Hi Leilani,

You asked how many terms of the long-distance series you need to get the attraction between two hydrogen atoms to 1% at $R = 2000$ bohr. You expected that enough terms would do it. They won't: use the full integral there. I checked the series against that integral, with fixed nuclei and eight effective excited states per atom. Lay a ruler across the plot at $10^{-2}$ and follow the salmon squares.

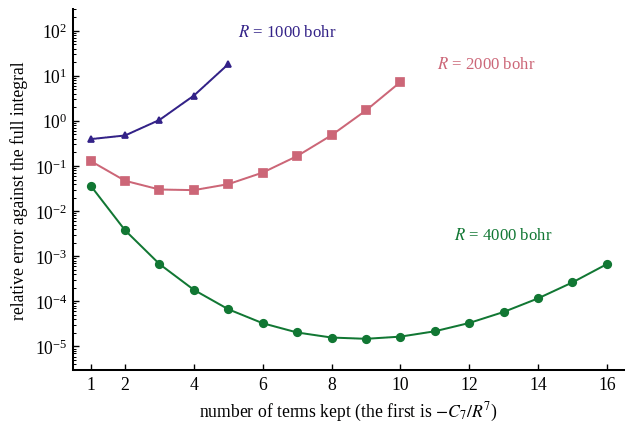

They turn back before reaching your ruler, and the lowest one shows the best the series can do at this distance. After that, extra terms do harm: one term misses by about 13%, while ten miss by about 7 times the energy itself, over fifty times worse.

The series expands each atom's response in powers of frequency, which works only below the first excitation energy. The integral runs over all frequencies, so the expansion must eventually fail. Larger $R$ suppresses the high frequencies more strongly, which delays the failure. That's why the green curve gets so much lower, though it turns up too.

So for your 4000 bohr runs, keep the series and stop at the first green point under the ruler. That's already good enough for 1%.

Best,
Emeka